Numerical Eckart Frame from Optimal Superposition

Premises and conventions

A molecule has nuclei a with masses m_a > 0. Its reference configuration is given by vectors c_a in the body axes e₁, e₂, e₃, measured from the reference centre of mass, so that Σ m_a c_a = 0. An instantaneous configuration is given by vectors r_a in some other right-handed axes, measured from its own centre of mass. All sums run over the nuclei, and the index a is dropped inside them.

A proper rotation R turns the components r into body components r′ = R r. The rows of R are therefore the body axes expressed in the original axes. The rotational Eckart condition is

Σ m c × (R r) = 0.

Define the 3 × 3 matrix A, the overlap J and the mass-weighted squared distance f by

A = Σ m c rᵀ,  J(R) = Σ m c·(R r) = tr(R Aᵀ),  f(R) = Σ m |R r − c|².

Since a rotation preserves lengths,

f(R) = F₀ − 2J(R),  F₀ = Σ m (|r|² + |c|²).

Minimising f is the same as maximising J.

The reference is planar and lies in the plane of e₁ and e₂. The third component of every c vanishes, so the third row of A is zero. Call the first two rows

p₁ = Σ m c₁ r,  p₂ = Σ m c₂ r,  with w = p₁ × p₂.

A has rank two exactly when w ≠ 0, which is assumed below. The instantaneous configuration need not be planar.

The result to be derived has three parts:

1. The Eckart condition is the stationarity condition of f.
2. With the singular value decomposition A = U S Vᵀ, the minimum of f lies at R = U diag(1, 1, d) Vᵀ, where d = det(U Vᵀ).
3. The same R belongs to the largest eigenvalue of a symmetric 4 × 4 quaternion matrix K. When the eigenvalues of K are distinct, its four eigenvectors give all the Eckart solutions.

First derivation: matrices and singular values

Step 1. Stationarity. A rotation close to R acts to first order as R r → R r + ω × (R r), with a small vector ω. Then

δJ = Σ m c·(ω × R r) = −ω·Σ m c × (R r),
δf = −2 δJ = 2 ω·Σ m c × (R r).

The variation vanishes for every ω if and only if the Eckart condition holds. This proves part 1.

The components of Σ m c × (R r) are the differences H₂₃ − H₃₂, H₃₁ − H₁₃ and H₁₂ − H₂₁ of the matrix H = A Rᵀ = Σ m c (R r)ᵀ. The Eckart condition is therefore equivalent to the symmetry of A Rᵀ.

Step 2. The maximum of J. Let A = U S Vᵀ, with U and V orthogonal, S = diag(s₁, s₂, s₃) and s₁ ≥ s₂ ≥ s₃ ≥ 0. Put Z = Uᵀ R V. This matrix is orthogonal, and det Z = det U det V = d. As R runs through the proper rotations, Z runs through all orthogonal matrices of determinant d. The overlap becomes

J = tr(R V S Uᵀ) = tr(Z S) = s₁Z₁₁ + s₂Z₂₂ + s₃Z₃₃.

For d = 1, each diagonal element obeys Zᵢᵢ ≤ 1, hence J ≤ s₁ + s₂ + s₃.

For d = −1, the matrix −Z is a proper rotation through some angle θ. Its trace is 1 + 2 cos θ ≥ −1, so tr Z ≤ 1. Writing

J = s₃ tr Z + (s₁ − s₃)Z₁₁ + (s₂ − s₃)Z₂₂

gives J ≤ s₃ + (s₁ − s₃) + (s₂ − s₃) = s₁ + s₂ − s₃.

Both cases are contained in J ≤ s₁ + s₂ + d s₃, and Z = diag(1, 1, d) attains the bound. Therefore

R = U diag(1, 1, d) Vᵀ

minimises f. This part of the argument holds for any A.

Step 3. Rank two. For the planar reference s₃ = 0 and s₂ > 0. The bound is J ≤ s₁ + s₂, with equality only if Z₁₁ = Z₂₂ = 1. Orthogonality then leaves Z = diag(1, 1, ±1), and the determinant selects the sign d. The minimum is unique.

The columns u₃ and v₃ of U and V belong to the singular value zero, and their signs are free. They satisfy u₃ = det(U) u₁ × u₂ and v₃ = det(V) v₁ × v₂. Since d det(U) det(V) = 1, the minimising rotation is

R = u₁v₁ᵀ + u₂v₂ᵀ + (u₁ × u₂)(v₁ × v₂)ᵀ.

The free signs have cancelled. Moreover, the maximum of J over all orthogonal matrices, reflections included, is s₁ + s₂ + s₃. With s₃ = 0 this equals the maximum over proper rotations, so a reflection cannot improve the superposition on a planar reference.

Step 4. All Eckart solutions. Insert R = U Z Vᵀ into A Rᵀ:

A Rᵀ = U S Zᵀ Uᵀ.

This is symmetric if and only if Y = Z S is symmetric. For symmetric Y the products YᵀY = S² and YYᵀ = Z S² Zᵀ are equal, so Z commutes with S². If s₁ > s₂ > s₃ = 0, the entries of S² are distinct and Z must be diagonal. Its diagonal entries are ±1 and their product is d. The four solutions and their overlaps are

Z = diag(1, 1, d):  J = s₁ + s₂
Z = diag(1, −1, −d):  J = s₁ − s₂
Z = diag(−1, 1, −d):  J = −s₁ + s₂
Z = diag(−1, −1, d):  J = −s₁ − s₂

Any two of these rotations differ by a half-turn about u₁, u₂ or the plane normal. The Eckart condition by itself thus leaves a fourfold choice, which the minimum of f resolves.

If s₁ = s₂, the two middle solutions merge into a continuous family. The upper 2 × 2 block of Z may then be any reflection, with Z₃₃ = −d, and J = 0 throughout. The uniqueness proof of Step 3 did not use s₁ > s₂, so the minimum remains unique.

Second derivation: quaternions

Step 1. Algebra. Write a quaternion as a scalar and a vector, with the product

(α, u)(β, v) = (αβ − u·v, αv + βu + u × v).

A vector u stands for (0, u). The conjugate of q = (q₀, q⃗) is q* = (q₀, −q⃗), and (xy)* = y*x*. The inner product in four dimensions is x·y = Re(x y*), where Re is the scalar part, and Re(xy) = Re(yx). Every proper rotation can be written as

R r = q r q*,  q = (cos(θ/2), n sin(θ/2)),

with unit axis n and angle θ. The unit quaternions q and −q give the same rotation.

Step 2. The Eckart condition as an eigenvalue equation. Define a linear map K on quaternions by

K q = −Σ m c q r.

Multiply from the right by q*, for a unit quaternion q, and use q r q* = r′:

(K q) q* = −Σ m c r′ = (Σ m c·r′, −Σ m c × r′).

The scalar part is J. The vector part vanishes if and only if the Eckart condition holds. In that case (K q) q* = J, and multiplication by q gives

K q = J q.

Conversely, if K q = λ q, then (K q) q* = λ is a scalar. The Eckart condition is satisfied and J = λ. Eckart rotations are thus the eigenvectors of K, and their overlaps are the eigenvalues.

Step 3. The minimum. K is symmetric, because

x·(K y) = −Σ m Re(x r y* c) = −Σ m Re(c x r y*) = (K x)·y.

For any unit q, Step 2 also gives q·(K q) = J. By the spectral theorem, the maximum of this quadratic form on the unit sphere is the largest eigenvalue of K, reached at its eigenvector. Since f = F₀ − 2J, that eigenvector gives the minimum of f. The stationary points of the form on the sphere are all the eigenvectors. Since q ↦ R is smooth and locally invertible, they are also the stationary points of f over rotations, which proves part 1 again.

Acting with K on the scalar 1 and on a vector gives its matrix in the basis (q₀, q⃗):

K₀₀ = tr A,
K₀ᵢ = Kᵢ₀ = kᵢ,  k = Σ m r × c = (A₃₂ − A₂₃, A₁₃ − A₃₁, A₂₁ − A₁₂),
Kᵢⱼ = Aᵢⱼ + Aⱼᵢ − δᵢⱼ tr A,  i, j = 1, 2, 3.

Step 4. The planar reference. Here K q = −(e₁ q p₁ + e₂ q p₂). Apply K twice, using e₁² = e₂² = −1, e₁e₂ = −e₂e₁ = e₃, pᵢ² = −|pᵢ|² and p₂p₁ − p₁p₂ = −2w:

K² q = (|p₁|² + |p₂|²) q − 2 e₃ q w.

Let ŵ = w/|w| and T q = −e₃ q ŵ. Then T² = 1, so T has eigenvalues ±1, and

K² = |p₁|² + |p₂|² + 2|w| T.

The map q → e₁q changes the sign of T, so each eigenvalue of T has a two-dimensional eigenspace. K commutes with K² and hence with T, so it acts within each of these spaces. The map q → e₃q also preserves them, but it changes the sign of K. The eigenvalues of K within each space therefore form a pair of opposite sign:

±λ₊ for T = 1,  ±λ₋ for T = −1,
λ± = √(|p₁|² + |p₂|² ± 2|w|).

The condition T q = q reads q ŵ = e₃ q, or R ŵ = e₃. The vector w thus fixes the normal of the best Eckart frame. The eigenvalue λ₊ is simple because w ≠ 0, so the best frame is unique.

Since λ₊² − λ₋² = 4|w|, the projector on the required unit eigenvector is

q qᵀ = (K + λ₊)(K² − λ₋²)/(8 λ₊ |w|).

The first factor removes −λ₊, and the second removes ±λ₋. The rotation matrix needs only the products contained in q qᵀ:

R = (q₀² − |q⃗|²) 1 + 2 q⃗ q⃗ᵀ + 2q₀ [q⃗]ₓ,

where [q⃗]ₓ r = q⃗ × r. No sign of q has to be chosen.

Step 5. Agreement of the two forms. The squares of the singular values have the sum s₁² + s₂² = |p₁|² + |p₂|² and the product s₁²s₂² = |p₁|²|p₂|² − (p₁·p₂)² = |w|². Hence λ₊ = s₁ + s₂ and λ₋ = s₁ − s₂. Both methods maximise the same J, whose maximum is unique, so they give the same R.

What each route assumes

Both routes assume positive masses, a centred reference, a proper rotation and, for a unique minimum with a planar reference, w ≠ 0. Neither assumes small displacements.

The matrix route assumes the existence of the singular value decomposition. Its formula for the minimum needs no distinct singular values. Its list of four solutions for rank two assumes s₁ > s₂ > 0.

The quaternion route assumes that every proper rotation has the form q r q*, and it uses the spectral theorem for a symmetric matrix. The identification of Eckart rotations with eigenvectors holds for any reference. The formulas for λ± and the projector assume a planar reference with w ≠ 0. Exactly four rotations result when all eigenvalues are distinct, which here requires λ₋ > 0 as well.

A model calculation for boron trichloride

Take a model of ¹¹B³⁷Cl³⁵Cl₂ with an assumed planar reference. Its three bonds have an assumed common length b = 1.7 Å and are equally spaced in direction, with the ³⁷Cl bond along e₁. The masses are 11.009, 36.966 and 34.969 amu for ¹¹B, ³⁷Cl and ³⁵Cl. With M the total mass, the centre of mass lies at x₀ = b(m₃₇ − m₃₅)/M = 0.0288 Å from boron along e₁. The centred reference vectors are

B: (−x₀, 0, 0)
³⁷Cl: (b − x₀, 0, 0)
³⁵Cl, first: (−b/2 − x₀, √3 b/2, 0)
³⁵Cl, second: (−b/2 − x₀, −√3 b/2, 0)

A made-up distorted configuration has these positions in Å, before its centre of mass is subtracted:

B: (0.3, 0, 0.1)
³⁷Cl: (0.6, 1.9, 0.3)
³⁵Cl, first: (0.1, -1.1, 1.3)
³⁵Cl, second: (-0.3, -0.6, -1.6)

The nonzero rows of A, in amu Å², are

p₁ = (43.12, 169.62, 27.72)
p₂ = (20.59, -25.74, 149.30)

For the matrix route, let B = A Aᵀ. Here B₁₁ > B₂₂, so the angle φ = ½ arctan[2B₁₂/(B₁₁ − B₂₂)] gives the leading left vector u₁ = (cos φ, sin φ, 0), and u₂ = (−sin φ, cos φ, 0). The singular values are s₁ = 177.35 and s₂ = 152.72 amu Å². The right vectors are vᵢ = Aᵀuᵢ/sᵢ for i = 1, 2. Choose u₃ = −e₃ and v₃ = v₁ × v₂. Then det U = −1 and det V = 1, so d = −1, and the factor d is needed to make R proper. The result is

R, row 1: (0.2419, 0.9593, 0.1454)
R, row 2: (0.1315, -0.1809, 0.9747)
R, row 3: (0.9614, -0.2166, -0.1699)

The quaternion projector gives the same matrix. The four Eckart solutions have these overlaps J and squared distances f = F₀ − 2J, both in amu Å²:

J = λ₊ = 330.07,  f = 3.01
J = λ₋ = 24.63,  f = 613.89
J = −λ₋ = -24.63,  f = 712.40
J = −λ₊ = -330.07,  f = 1323.28

The first line is the minimum. In its frame the centred positions r′ = R r, in Å, are

B: (-0.0407, 0.1188, 0.1429)
³⁷Cl: (1.8837, 0.0094, -0.0142)
³⁵Cl, first: (-0.9698, 1.4611, -0.0150)
³⁵Cl, second: (-1.0087, -1.5085, -0.0150)

For the planar reference the Eckart condition reduces to three scalar sums, Σ m c₁r′₃ = 0, Σ m c₂r′₃ = 0 and Σ m (c₁r′₂ − c₂r′₁) = 0. The unrounded positions satisfy all three to numerical precision.

The plot below shows f when the best rotation R is followed by a further rotation through θ about u₁, u₂ or the plane normal e₃, with the bond length b = 1.7 Å, the masses and the distorted configuration held fixed. The three curves share the minimum at θ = 0, and each rises to a maximum at the half-turn θ = π, where it reaches one of the other three Eckart solutions.

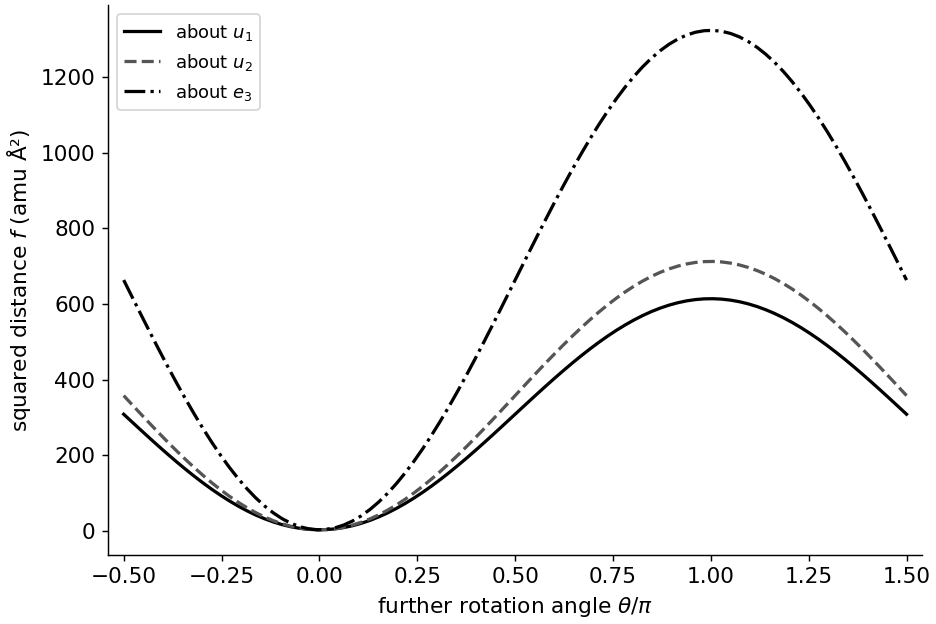

